Question: What temperature does my 13-atom gold cluster have at constant energy?

I run constant-energy molecular dynamics of a free Au₁₃ cluster. At the start I set the total momentum P and the angular momentum L about the centre of mass to zero. The energy is E = 1.0 eV above the minimum about which the cluster vibrates. The volume entropy and the surface entropy define two different temperatures. What are they here, and which one does the mean kinetic energy measure?

Answer

The mean kinetic energy measures the volume temperature, and both temperatures depend on how you count the degrees of freedom. I will first make a wrong attempt that miscounts them, and then repair it.

Conventions

N = 13 classical atoms of mass m move in a smooth potential V that is unchanged by rigid translations and rotations, so P and L are conserved. The Hamiltonian is H = K + V, with K the kinetic energy and V = 0 at a non-collinear minimum. For canonical variables x = (x₁, x₂, …), the phase volume and the density of states are

Ω(E) = ∫ Θ(E − H) dx,   ω(E) = Ω′(E),

where Θ is the unit step and a prime means d/dE. Up to additive constants, the volume (Gibbs) entropy is k ln Ω and the surface (Boltzmann) entropy is k ln ω, with k Boltzmann's constant. Applying 1/T = dS/dE to each entropy S gives

kT_G = Ω/ω,   kT_B = ω/ω′.   (1)

Averages are microcanonical, ⟨A⟩ = (1/ω) ∫ A δ(E − H) dx. I take the starting points of your runs to be drawn from this distribution on the phase space open to them. For numbers I assume a harmonic well in which every deformation has positive stiffness, so the temperatures below are those of this model.

The wrong attempt

(W1) The 13 atoms have 39 coordinates and 39 momenta. Each supplies one quadratic term to H, so the number of such terms is f = 6N = 78.

(W2) The region H ≤ E is then an ellipsoid with f semi-axes, each proportional to √E. Hence Ω ∝ E^(f/2), and (1) gives kT_G = 2E/f and kT_B = 2E/(f − 2).

(W3) Therefore T_G = E/(39k) = 298 K and T_B = E/(38k) = 305 K. Both values are wrong.

(W4) As a check, equipartition, ⟨xᵢ ∂H/∂xⱼ⟩ = δᵢⱼ kT_G, applied to the 39 momenta gives ⟨K⟩ = (39/2)kT_G = E/2, as it should be for harmonic oscillators.

The symptom

The check in (W4) cannot detect a wrong f. With f/2 momenta it reads ⟨K⟩ = (f/4)(2E/f) = E/2, whatever f is.

Apply the same equipartition formula to the velocities vₙ and vₗ of atoms n and l instead. It gives m⟨vₙ·vₗ⟩ = 3δₙₗ kT_G. Summing over both atom labels, with P = m Σ vₙ, gives the kinetic energy of the centre of mass:

½⟨P²⟩/(Nm) = (3/2)kT_G = 38.5 meV   (wrong).

In your runs P = 0 at every instant. The attempt assigns energy to a motion that is absent.

The fluctuations of K give a second test. For s = f/2 oscillators, the momenta have a density of states proportional to K^(s/2 − 1), and the coordinates one proportional to (E − K)^(s/2 − 1). Their product is a beta distribution in K/E with mean 1/2 and variance 1/[4(s + 1)], so

(⟨K²⟩ − ⟨K⟩²)/⟨K⟩² = 1/(s + 1).   (2)

With s = 39 the attempt predicts a relative root-mean-square fluctuation of 15.8%. The count derived below, s = 33, gives 17.1%. 

The faulty line

The fault is in (W1). Three translations and three rotations leave V unchanged, so six coordinates supply no quadratic term. Their six conjugate momenta are held at zero by the conservation of P and L, so these carry no energy either. Twelve of the 78 terms are missing.

In the Cartesian variables the region H ≤ E is therefore no ellipsoid. It extends without bound along the translations, its volume diverges, and neither (W2) nor (W4) applies to it.

The mended derivation

Step 1: remove the conserved quantities. Use as coordinates the centre of mass, three orientation angles, and s = 3N − 6 = 33 shape coordinates qᵢ that rigid motions leave unchanged. The momentum conjugate to the centre of mass is P. The momenta conjugate to the angles are the components of L along the corresponding rotation axes. All six vanish, so the momentum of atom n is

m vₙ = Σᵢ pᵢ ∇ₙqᵢ,

where pᵢ is conjugate to qᵢ and ∇ₙ is the gradient with respect to that atom's position. Substituting into K gives

H = ½ Σᵢⱼ gᵢⱼ pᵢpⱼ + V(q),   gᵢⱼ = (1/m) Σₙ ∇ₙqᵢ·∇ₙqⱼ.   (3)

Rigid motions leave these scalar products unchanged, so gᵢⱼ is a function of q. The motion thus closes on the 66 variables x = (q, p), and Ω is to be computed in them.

Step 2: prove equipartition. Assume that H is confining: the region H < E around the minimum is bounded, lies within the range of the shape coordinates, and has the smooth surface H = E as its whole boundary. Then

ω⟨xᵢ ∂H/∂xⱼ⟩ = d/dE ∫ Θ(E − H) xᵢ ∂(H − E)/∂xⱼ dx.

Integrate by parts in xⱼ. The boundary term vanishes because H − E = 0 there, which leaves

ω⟨xᵢ ∂H/∂xⱼ⟩ = δᵢⱼ d/dE ∫ Θ(E − H)(E − H) dx = δᵢⱼ Ω.

By (1),

⟨xᵢ ∂H/∂xⱼ⟩ = δᵢⱼ kT_G.   (4)

No harmonic form and no large-N limit was used, so (4) is exact for a confining H. Since K in (3) is quadratic in the momenta, K = ½ Σᵢ pᵢ ∂H/∂pᵢ, and

kT_G = 2⟨K⟩/(3N − 6) = 2⟨K⟩/33.   (5)

Step 3: relate the two temperatures. Differentiating kT_G = Ω/ω gives

k dT_G/dE = 1 − Ωω′/ω² = 1 − T_G/T_B.

With the heat capacity C_G = (dT_G/dE)⁻¹, and for ω′ ≠ 0, this becomes

T_B = T_G/(1 − k/C_G).   (6)

Step 4: evaluate the harmonic model. Replace gᵢⱼ by its value at the minimum and V by its quadratic part. In normal coordinates H = ½ Σᵢ (pᵢ² + λᵢqᵢ²), with 33 positive squared angular frequencies λᵢ. In the s pairs of variables pᵢ and qᵢ√λᵢ, the region H ≤ E is a ball of radius √(2E), so

Ω = (2πE)ˢ/[s! √(λ₁λ₂…λₛ)].

Thus Ω ∝ E^(f/2) with f/2 = s, that is, f = 6N − 12 = 66. The frequencies, and with them the atomic mass, cancel in (1):

kT_G = 2E/f = E/33,   kT_B = 2E/(f − 2) = E/32.   (7)

The heat capacity is C_G = 33k, so (6) gives T_B/T_G = 33/32, in agreement with (7).

The size of the error

At E = 1.0 eV three counts give:

• f = 78, nothing removed (wrong): T_G = 297.6 K, T_B = 305.4 K, C_G = 39k.

• f = 72, translations removed but rotations still counted as oscillators (wrong): T_G = 322.3 K, T_B = 331.6 K, C_G = 36k.

• f = 66, translations and rotations removed (correct): T_G = 351.7 K, T_B = 362.6 K, C_G = 33k.

The wrong attempt puts T_G too low by 54.1 K, which is the fraction 2/N, or 15.4%. It puts T_B too low by 15.8% and C_G too high by 18.2%. Removing the translations but still counting the rotations as oscillators leaves T_G low by 8.33%. By (5), the kinetic estimate 2⟨K⟩/(3Nk) falls short of T_G by the same fraction 2/N in an anharmonic confining well too.

Both temperatures fall as more quadratic terms are counted, and from the correct f = 66 to the wrong attempt's f = 78 they drop by several times the distance between them. The curves show T_G = 2E/(fk) and T_B = 2E/[(f − 2)k] for the harmonic model at E = 1.0 eV, with f treated as continuous. The points mark the three counts listed above.

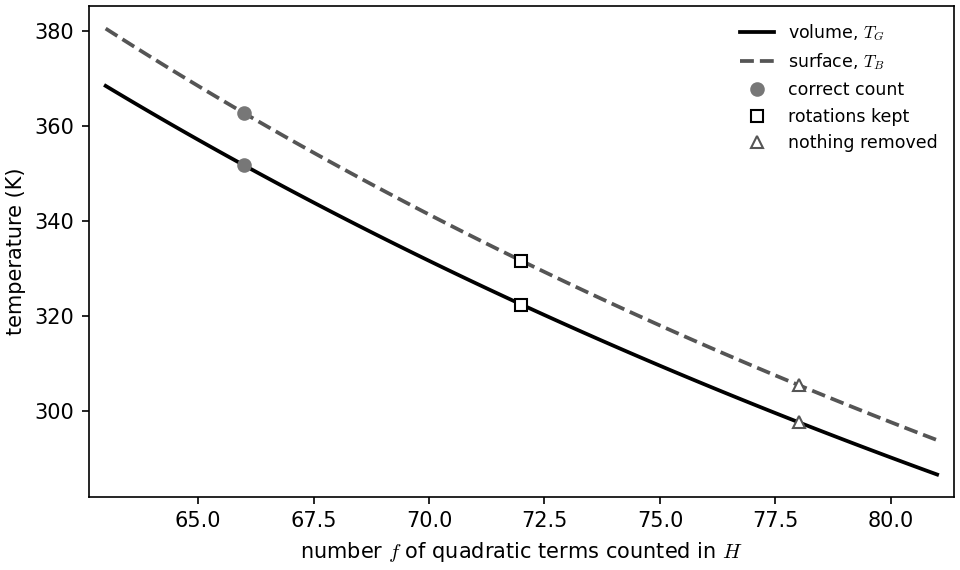

In the harmonic model the true gap between the two temperatures is T_B − T_G = T_G/(3N − 7) = 11.0 K. The miscount shifts T_G by 6 − 14/N = 4.92 times this gap, so it matters more than the choice of entropy. With the correct count, the model cluster has T_B = 363 K and T_G = 352 K, and its mean kinetic energy measures T_G.